Stoner criterion from the spin Kohn–Sham equations

1. Statement

The paramagnetic state of a metal is unstable towards spin polarisation if the product of its density of states at the Fermi level, N(E_F), and an exchange–correlation integral I exceeds 1. If the state is stable, the same product gives a lower bound on its spin susceptibility.

Premises and conventions. The electrons move at zero temperature in a crystal with fixed nuclei. Spins are collinear and there is no spin–orbit coupling. A uniform magnetic field H acts on the spins, with g factor 2, and its coupling to the orbital motion is left out. The label σ = +1 (↑) denotes an electron whose magnetic moment is parallel to the field, and σ = −1 (↓) the opposite one. The Zeeman energy is then −σb, with b = μ₀μ_B H.

The density n = n↑ + n↓ and the spin density m = n↑ − n↓ have the period of the lattice. Energies and integrals refer to one cell of volume Ω. The moment per cell, in Bohr magnetons, is M = ∫ m d³r, and the susceptibility is χ = dM/db at b = 0. The SI volume susceptibility is μ₀μ_B²χ/Ω.

In the local spin-density form, the energy of a Slater determinant is

E = T + ∫ v n d³r + E_H[n] + ∫ f(n, m) d³r − bM.   (1)

Here T is the kinetic energy, v the potential of the nuclei and E_H the Hartree energy. The constant repulsion of the nuclei is understood to be included. The exchange–correlation energy per volume, f = n ε_xc, is even in m and twice continuously differentiable. Making (1) stationary gives the spin Kohn–Sham equations

[−ħ²∇²/(2mₑ) + v_s(r) − σh(r)] φ = ε φ,
v_s = v + v_H + ∂f/∂n,   h = b − ∂f/∂m,   (2)

where v_H is the Hartree potential. Both spins are filled to a common Fermi energy E_F.

The paramagnetic solution has b = 0 and m = 0. Its density is n₀, its potential v₀ and its energy E₀. Its Bloch orbitals φ_k, normalised in the cell, have energies ε_k. The symbol Σ_k stands for the sum over bands and over both spins, together with the average over the Brillouin zone. Define

N(ε) = Σ_k δ(ε − ε_k),   N = N(E_F),
γ(r) = (1/N) Σ_k δ(E_F − ε_k) |φ_k(r)|².   (3)

The shape γ is the mean probability density of the states on the Fermi surface, and ∫ γ d³r = 1. We require N > 0, and that the local density of states Σ_k δ(ε − ε_k)|φ_k(r)|² be continuous at ε = E_F, uniformly in r. Finally define

W(r) = −∂²f/∂m² at n = n₀(r), m = 0,   (4)

which is taken to be positive and bounded, and

I = ∫ γ² W d³r = ∫ γ² |∂²(n ε_xc)/∂m²| d³r.   (5)

Result.

(i) If the paramagnetic solution is stable and has a finite susceptibility, then IN < 1 and

χ ≥ χ₀/(1 − IN),   χ₀ = N.   (6)

(ii) If IN > 1, the paramagnetic solution is unstable.

The quantity χ₀ is the susceptibility without the exchange–correlation field. For h = b the levels shift rigidly by −σb, so that Nb/2 electrons change spin and M = Nb. If the density of states is counted for one spin, as N/2, the matching Stoner parameter is 2I, and the product is unchanged.

2. First derivation: a trial state in the energy functional

This route evaluates (1) on a family of determinants whose spin density has the rigid shape γ, and applies the variational principle. Stability here means that the energy is a local minimum.

Step 1. The energy near the paramagnetic solution. For any determinant define the band energy

E_b = T + ∫ v₀ n d³r.

It is the sum, over the occupied orbitals, of the expectation values of the paramagnetic Kohn–Sham Hamiltonian. Let ΔE_b be its change from the paramagnetic value and put δn = n − n₀. By (2), v₀ − v = v_H[n₀] + f_n, where f_n is ∂f/∂n at (n₀, 0). The Hartree energy is quadratic in the density, so its change is ∫ v_H[n₀] δn d³r + E_H[δn]. Substitution into (1) gives

E − E₀ = ΔE_b + E_H[δn] + ∫ [f(n, m) − f(n₀, 0) − f_n δn] d³r − bM.   (7)

Outside ΔE_b, all terms linear in δn have cancelled. Since f is even in m, both ∂f/∂m and ∂²f/∂n∂m vanish at m = 0. The integrand in (7) therefore starts with a term in δn² and the term −Wm²/2.

Consider a family of determinants with a small parameter t, in which m is of order t and δn = o(t). The symbol o(t) denotes a quantity whose ratio to t tends to zero. The terms quadratic in δn are then o(t²), and

E − E₀ = ΔE_b − ½ ∫ W m² d³r − bM + o(t²).   (8)

Step 2. The trial determinant. Keep the paramagnetic orbitals and change their occupations. Fill the ↑ states up to E_F + η↑ and the ↓ states up to E_F − η↓. Each spin has the density of states N(ε)/2. Choose the two shifts so that M/2 electrons are added to the ↑ states and M/2 are removed from the ↓ states:

½ ∫ N(E_F + x) dx = M/2,   x from 0 to η↑,
½ ∫ N(E_F − x) dx = M/2,   x from 0 to η↓.

The orbitals remain orthonormal and the number of electrons is unchanged, so the determinant is admissible. By continuity of N(ε), each shift equals M/N + o(M).

The added and the removed electrons occupy states next to the Fermi surface. By (3), their densities are both (M/2)γ + o(M). They add in the spin density and cancel in the total density:

m = Mγ + o(M),   δn = o(M).   (9)

Equation (8) thus applies with t = M.

Step 3. The cost in band energy. Energies may be measured from E_F, because the number of electrons is fixed. An electron added at E_F + x costs x, and an electron removed at E_F − x also costs x. To leading order, each spin contributes the integral of (N/2)x from 0 to M/N, which is M²/(4N). Together,

ΔE_b = M²/(2N) + o(M²).   (10)

Step 4. The gain in exchange–correlation energy. With (9) and (5), the second term of (8) is −IM²/2 + o(M²). The energy of the trial determinant is

E_trial − E₀ = (1 − IN) M²/(2N) − bM + o(M²).   (11)

Step 5. Instability. Put b = 0. If IN > 1, the coefficient of M² in (11) is negative. Determinants with arbitrarily small moments then lie below E₀, and the paramagnetic solution is not a local minimum. This proves (ii).

Step 6. The bound. Suppose that the paramagnetic solution continues, for small b, into a solution that has the lowest energy in a fixed neighbourhood of it. Call that energy E(b). Since the functional is stationary there, dE/db = −M(b). With M(b) = χb + o(b), integration gives

E(b) − E₀ = −χb²/2 + o(b²).

Take the trial determinant with M = cb, where c is any fixed real number. For small b it lies in the neighbourhood, so E(b) ≤ E_trial. Insert (11), divide by −b²/2, which reverses the inequality, and let b tend to zero:

χ ≥ 2c − c²(1 − IN)/N   for every c.   (12)

If IN ≥ 1, the right side grows without limit as c increases, which contradicts a finite χ. Hence IN < 1. The right side then has its maximum at c = N/(1 − IN), where its value is N/(1 − IN). This proves (i).

3. Second derivation: linear response of the self-consistent equations

This route linearises (2) and solves for the spin density without prescribing its shape. It uses neither a trial state nor the total energy. Stability here means that the self-consistency cycle damps a small spin density.

For real periodic functions write ⟨g|h⟩ = ∫ g h d³r. Write h_lk = ∫ φ_l* h φ_k d³r for matrix elements between paramagnetic orbitals. A periodic, spin-diagonal perturbation connects states of the same wave vector and spin, and sums over l are restricted accordingly.

Step 1. Linearisation. The solution is taken to be differentiable in b and to go over into its spin-reversed image when b changes sign. Then n, v_s and E_F are even in b and have no first-order change. By (2) and (4), the remaining perturbation is −σh, with

h = b + Wm.   (13)

Step 2. Response of the orbitals. First-order perturbation theory gives

δε_k = −σ h_kk,   δφ_k = σ Σ_(l≠k) φ_l h_lk/(ε_l − ε_k).

The level shift changes the occupation of state k by σ h_kk δ(E_F − ε_k). Both changes are proportional to σ. They cancel between the spins in n, in agreement with Step 1, and they add in m. Terms in which k and l are both occupied cancel in pairs, because their denominators have opposite signs. What remains defines the Kohn–Sham response operator χ_s:

m = χ_s h = Σ_k δ(E_F − ε_k) h_kk |φ_k|² + 2 Re Σ′ φ_k* φ_l h_lk/(ε_l − ε_k).   (14)

The sum Σ′ runs over occupied k and empty l, so its denominators are positive. Multiplying (14) by a function g and integrating gives an expression symmetric in g and h. Thus χ_s is a symmetric operator.

For the constant function h = 1, the diagonal elements are 1 and the others vanish by orthogonality. Hence

χ_s 1 = Nγ.   (15)

The shape γ appears here as the response of the independent Kohn–Sham electrons to a uniform field.

Step 3. Separation of the rigid part. Define an operator Q by

χ_s h = Nγ ⟨γ|h⟩ + Qh.   (16)

By (3), ⟨γ|h⟩ is the average of h_kk over the Fermi surface. Subtracting N⟨γ|h⟩² from ⟨h|χ_s h⟩ turns the first sum into a variance:

⟨h|Qh⟩ = Σ_k δ(E_F − ε_k) (h_kk − ⟨γ|h⟩)² + 2 Σ′ |h_lk|²/(ε_l − ε_k) ≥ 0.   (17)

So Q is symmetric and non-negative. Equations (15) and (16) give Q1 = 0, and by symmetry ∫ Qh d³r = 0 for every h. The operator Q redistributes spin density within the cell without changing the moment.

Step 4. Self-consistency. Equations (13) and (14) combine into m = χ_s(b + Wm). To make this equation symmetric, introduce

y = √W m,   u = √W γ,   A = √W χ_s √W,   B = √W Q √W.

By (5), ⟨u|u⟩ = I. The operators A and B are symmetric and non-negative, and (16) becomes

Ay = By + Nu ⟨u|y⟩.   (18)

With (15), the condition of self-consistency reads

y = Nb u + Ay.   (19)

We take A to be bounded and to have a complete set of eigenfunctions, with a largest eigenvalue λ₁.

Step 5. Instability. At b = 0, one pass through the linearised Kohn–Sham equations turns an input y into the output Ay. Let the next input be (1 − α)y + αAy, with any mixing fraction 0 < α ≤ 1. An eigenfunction with eigenvalue λ is then multiplied by 1 + α(λ − 1) in each cycle. Since λ ≥ 0, every component decays if λ₁ < 1. If λ₁ > 1, the leading component grows for every such α.

The largest eigenvalue is at least as large as any Rayleigh quotient. Taking the quotient of u and using (18),

λ₁ ≥ ⟨u|Au⟩/⟨u|u⟩ = IN + ⟨u|Bu⟩/I ≥ IN.   (20)

Thus IN > 1 implies λ₁ > 1, which proves (ii). Likewise a stable solution, with λ₁ < 1, has IN < 1.

Step 6. The susceptibility. Let λ₁ < 1. Insert (16) into m = χ_s(b + Wm) and use Q1 = 0:

m = Nγ (b + ⟨u|y⟩) + QWm.

The last term integrates to zero over the cell. Therefore

M = N (b + ⟨u|y⟩),   m = Mγ + QWm.   (21)

Multiplied by √W, the second equation is y = Mu + By. By (18), ⟨y|By⟩ ≤ ⟨y|Ay⟩ for all y, so the spectrum of B lies between 0 and λ₁. The operator 1 − B can be inverted, and y = M(1 − B)⁻¹u. The first equation of (21) then gives

χ = N/(1 − I_eff N),   I_eff = ⟨u|(1 − B)⁻¹u⟩.   (22)

Two inequalities complete the proof. First, B(1 − B)⁻¹ is non-negative, so

I_eff − I = ⟨u|B(1 − B)⁻¹u⟩ ≥ 0.   (23)

Second, 1 − A is positive. For z = (1 − B)⁻¹u, equation (18) gives

0 < ⟨z|(1 − A)z⟩ = I_eff (1 − I_eff N).

Hence 0 < 1 − I_eff N ≤ 1 − IN. Together with (22), this proves (i).

Step 7. The case of equality. By (23), the bound is attained if and only if Bu = 0, that is, Q(Wγ) = 0. By (17), this means that the field Wγ has the same expectation value in the states of the Fermi surface and does not connect occupied with empty states. In that case y = Mu, and the spin density has the rigid shape m = Mγ to first order in b.

4. What each route assumes

Both routes use the functional (1), zero temperature, fixed nuclei, collinear spins, densities with the period of the lattice, and a density of states that is continuous and non-zero at E_F. Their conclusions concern the solutions of that functional. Stability in (i) refers to collinear, lattice-periodic variations. The instability in (ii) persists if a wider class of states is admitted, because the determinants that lower the energy belong to the wider class too.

The first route needs the variational principle and the expansion (8). For the bound it also needs a branch of local minima with a finite χ. It involves the orbitals next to the Fermi level and no sum over empty bands. It makes no use of the sign of W, so it holds for either sign if I is defined as ∫ γ²W d³r. The rigid shape enters as a choice of trial state, and this is why the outcome is an inequality.

The second route needs a solution that is differentiable in b. It needs first-order perturbation theory to apply, with bands that are non-degenerate on the Fermi surface apart from spin and a set of zero weight. It also needs the stated spectral properties of A, and W > 0 so that √W is real. It assumes nothing about the shape of m. In return it gives the susceptibility (22) itself, the excess (23) and the condition for equality.

The two meanings of stability are linked as follows. Let e be a normalised eigenfunction of A with eigenvalue λ > 0, and put g = √W e. Form the ground-state determinant of independent electrons in the potential v₀ and the spin field tg. To first order δn = 0 and m = tχ_s g, so that √W m = tλe. By the Hellmann–Feynman theorem, the derivative of E_b − t⟨g|m⟩ with respect to t is −⟨g|m⟩. It follows that dE_b/dt = t⟨g|dm/dt⟩ = tλ to leading order, and ΔE_b = λt²/2. Equation (8) at b = 0 then gives

E − E₀ = ½ λ(1 − λ) t² + o(t²).   (24)

A mode that the cycle amplifies lowers the energy, and a mode with 0 < λ < 1, which the cycle damps, raises it.

5. Two model systems

In both models f is taken to be the local exchange energy. With κ = e²/(4πε₀), where e is now the elementary charge, k_F = (3π²n)^(1/3) and ζ = m/n,

f = −(3κ/(4π)) k_F n · ½[(1 + ζ)^(4/3) + (1 − ζ)^(4/3)].

The last factor expands as 1 + (2/9)ζ² + …, so that

W = πκ/k_F².   (25)

Uniform electron gas. Here γ = 1/Ω, I = W/Ω and N = Ω mₑk_F/(π²ħ²). With the Bohr radius a₀ = ħ²/(mₑκ),

IN = 1/(πk_F a₀).

The paramagnetic gas is unstable for k_F a₀ < 1/π. Since Wγ is constant, Q(Wγ) = 0, and (6) is an equality wherever the gas is stable.

A nearly ferromagnetic contact metal. The cell of this model consists of an inner zone 1 and an outer zone 2, and all densities and fields are constant within each zone. Every parameter is assumed, and the results are those of the model. The assumed volumes are V₁ = 5 Å³ and V₂ = 10 Å³, and the assumed densities are n₁ = 1.6 Å⁻³ and n₂ = 0.2 Å⁻³. An assumed share p₁ = 0.8 of γ lies in the inner zone, and p₂ = 1 − p₁ in the outer one.

Put w_j = W_j/V_j. A moment M_j in zone j produces there the field h_j = b + w_j M_j. Equation (25) gives w₁ = 0.691 eV and w₂ = 1.38 eV, and (5) becomes

I = w₁p₁² + w₂p₂² = 0.498 eV.

Because Q is symmetric and Q1 = 0, it has a single parameter q in this model: it moves the moment s = q(h₁ − h₂) from zone 2 to zone 1. We assume q = 0.2 eV⁻¹. The zone moments are M₁ = Mp₁ + s and M₂ = Mp₂ − s. With D = w₁p₁ − w₂p₂, the equations (21) read

M = N(b + IM + Ds),   s = q[DM + (w₁ + w₂)s].

Eliminating s gives (22) with

I_eff = I + qD²/[1 − q(w₁ + w₂)] = 0.524 eV.

The operator A is a 2 × 2 matrix with trace τ = IN + q(w₁ + w₂) and determinant Nq w₁w₂. Its eigenvalue λ₁ is the larger root of

λ² − τλ + Nq w₁w₂ = 0.

The table lists four assumed values of N, with the other parameters held fixed.

N (eV⁻¹) | IN | λ₁ | bound 1/(1 − IN) | χ/χ₀ from (22)
1.0 | 0.498 | 0.586 | 1.99 | 2.10
1.8 | 0.896 | 0.947 | 9.58 | 17.4
1.95 | 0.970 | 1.019 | does not apply | unstable
2.1 | 1.045 | 1.092 | does not apply | unstable

In the first two rows the solution is stable and χ lies above the bound. The ratio of χ to the bound is (1 − IN)/(1 − I_eff N), which diverges at the threshold of instability. Thus I_eff exceeds I by 5.2 percent, while in the second row χ exceeds the bound by a factor of 1.82.

The model becomes unstable at N = 1/I_eff = 1.91 eV⁻¹, and the Stoner criterion is met above N = 1/I = 2.01 eV⁻¹, as in the fourth row. The third row lies between these values, with IN < 1 and λ₁ > 1. The condition IN > 1 is therefore sufficient for instability but not necessary, and the premise of stability in (i) cannot be replaced by IN < 1.

The inverse susceptibility χ₀/χ = 1 − I_eff N lies below its Stoner bound 1 − IN and reaches zero first, as the plot against N shows for q = 0.2 eV⁻¹ and I = 0.498 eV. Where it is negative, the line only continues (22) and the paramagnetic solution is unstable. Between the marks at 1.91 and 2.01 eV⁻¹ the bound is still positive, so the Stoner criterion misses the instability.

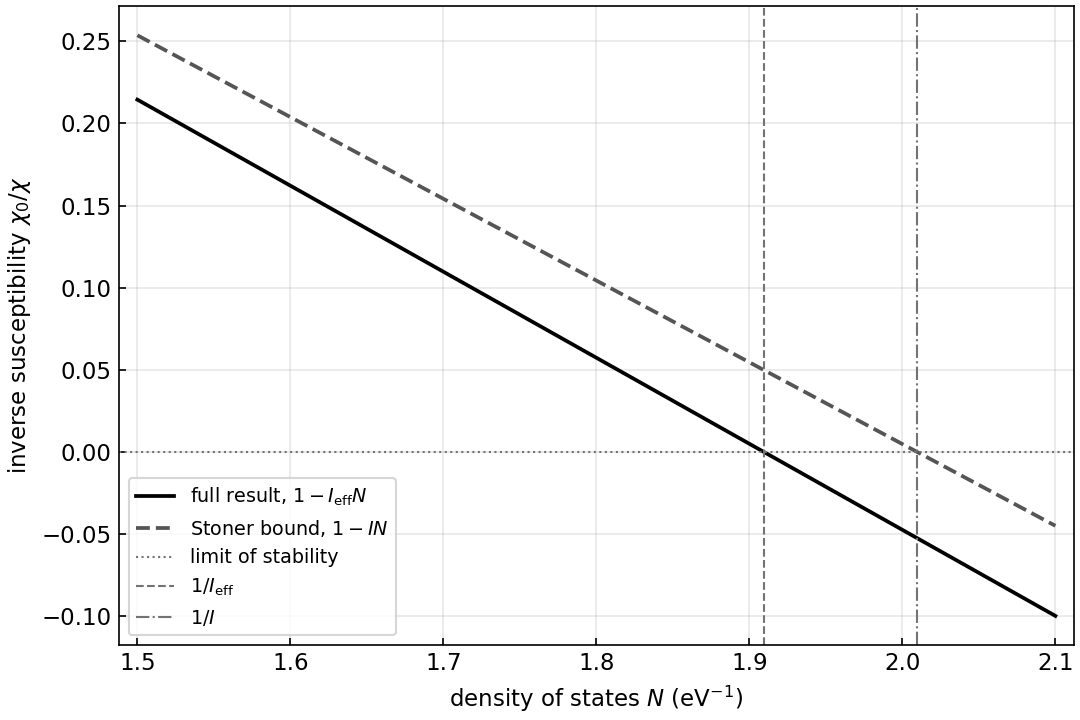

